\textbf{Lecturer:} A model point defect in a semiconductor relaxes nonradiatively between two localised electronic states, whose energy minima differ by $\Delta E=0.40$~eV. The rates are $k_1=31$~ns$^{-1}$ at $T_1=300$~K and $k_2=170$~ns$^{-1}$ at $T_2=600$~K. Raising $\Delta E$ slightly, with all else fixed, raises the rate. These data are made for the exercise and rounded. The independent standard errors are 5\% in each rate and 0.01~eV in $\Delta E$; temperatures are exact. Find the reorganisation energy $\lambda$ and the promoting strength $S=\sum_k W_k^2/\omega_k^2$.

\textbf{Student:} Why $S$? I would fit a constant coupling.

\textbf{Lecturer:} Here the constant term is zero. The weak coupling is $\sum_k W_kQ_k$, with mass-weighted coordinates of harmonic modes that are undisplaced and keep their frequencies. Separate accepting modes are displaced. A promoting mode gains or loses one quantum, with $|\langle n+1|Q_k|n\rangle|^2=\hbar(n+1)/2\omega_k$. Different promoting modes lead to orthogonal final states, so the golden rule gives
\begin{equation}
k=\sum_k\frac{\pi W_k^2}{\omega_k}\bigl[(n_k+1)G(\Delta E-\hbar\omega_k)+n_kG(\Delta E+\hbar\omega_k)\bigr].
\end{equation}
Here $n_k$ is the Bose occupation and $G(E)$ the normalised density, per unit energy, for the accepting modes to take up $E$.

\textbf{Student:} Two rates cannot fix all that.

\textbf{Lecturer:} Take the limit $\hbar\omega/k_BT\to0$ for every mode, at fixed $T$, $\Delta E$, $\lambda$ and $S$. Then $n_k\to k_BT/\hbar\omega_k$ and the shifts in $G$ vanish. Accepting modes with displacements $d_j$ and unchanged frequencies take up $\lambda-\sum_j\omega_j^2d_jQ_j$, where $\lambda=\sum_j\omega_j^2d_j^2/2$. This is Gaussian with mean $\lambda$ and variance $2\lambda k_BT$, so
\begin{equation}
k=\frac{S}{\hbar}\sqrt{\frac{\pi k_BT}{\lambda}}\,e^{-E_a/k_BT},\qquad E_a=\frac{(\Delta E-\lambda)^2}{4\lambda}.
\end{equation}
The individual $W_k$ enter through $S$ alone, so these data cannot separate them.

\textbf{Student:} That is Marcus, so the prefactor should go as $T^{-1/2}$.

\textbf{Lecturer:} The mean squared coupling is $k_BTS$, which turns it into $T^{1/2}$. With $\beta_i=1/k_BT_i$ and $D=\beta_1-\beta_2$,
\begin{equation}
E_a=\frac1D\ln\!\left(\frac{k_2}{k_1}\sqrt{\frac{T_1}{T_2}}\right)=0.0701\ \mathrm{eV}.
\end{equation}
Your prefactor would add $\ln(T_2/T_1)/D=0.0358$~eV, more than the standard error of 0.0037~eV derived below.

\textbf{Student:} But $\lambda$ now has two solutions.
\begin{equation}
\lambda=\Delta E+2E_a\pm2\sqrt{E_a(E_a+\Delta E)}
\end{equation}

\textbf{Lecturer:} They are 0.903 and 0.177~eV. Since $\partial\ln k/\partial\Delta E=(\lambda-\Delta E)/(2\lambda k_BT)$ is positive here, $\lambda>\Delta E$: take the upper sign. Then
\begin{equation}
S=\hbar k_1\sqrt{\frac{\lambda}{\pi k_BT_1}}\,e^{\beta_1E_a}=1.02\ \mathrm{meV}.
\end{equation}

The two solutions, $\lambda=0.903$ and $0.177$~eV, are compared here through the rate at 300~K as $\Delta E$ varies. Along each curve $\lambda$ and $S$ are held fixed, with $S$ chosen to reproduce $k_1$ at $\Delta E=0.40$~eV. Both curves pass through the given rate, but only the one with the larger $\lambda$ rises there.

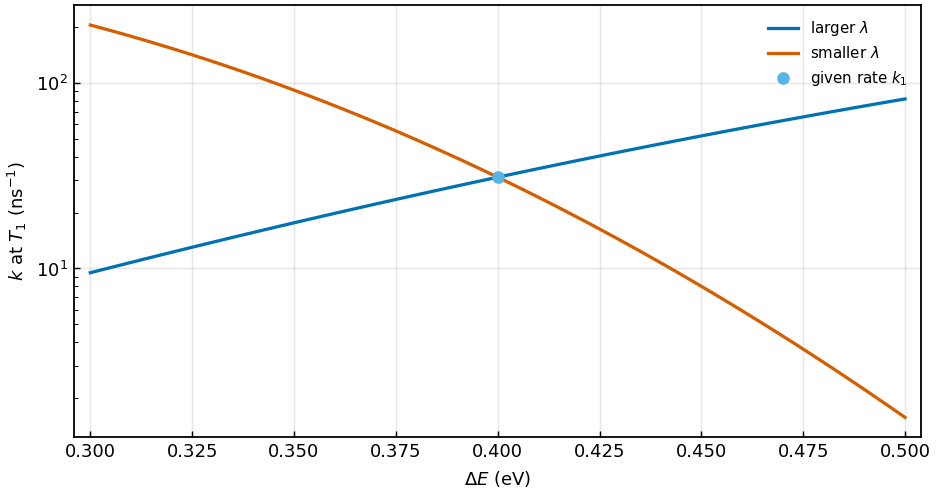

\textbf{Student:} And 5\% rates give $S$ to 5\%?

\textbf{Lecturer:} Differentiate, with $r_i=\delta k_i/k_i$:
\begin{align}
\delta E_a&=\frac{r_2-r_1}{D},\\
\delta\lambda&=a\,\delta E_a+\frac{2\lambda}{\lambda+\Delta E}\,\delta(\Delta E),\qquad a=\frac{4\lambda^2}{\lambda^2-\Delta E^2},\\
\frac{\delta S}{S}&=(1-g)r_1+g\,r_2+\frac{\delta(\Delta E)}{\lambda+\Delta E},\qquad g=\frac{\beta_1+a/2\lambda}{D}.
\end{align}
Here $g=2.14$, so both rate errors are amplified. A common scale error, $r_1=r_2$, leaves $\lambda$ unchanged and passes to $S$ unamplified. Adding the independent terms in quadrature gives, to first order,
\begin{equation}
\lambda=0.903\pm0.023\ \mathrm{eV},\qquad S=1.02\pm0.12\ \mathrm{meV}.
\end{equation}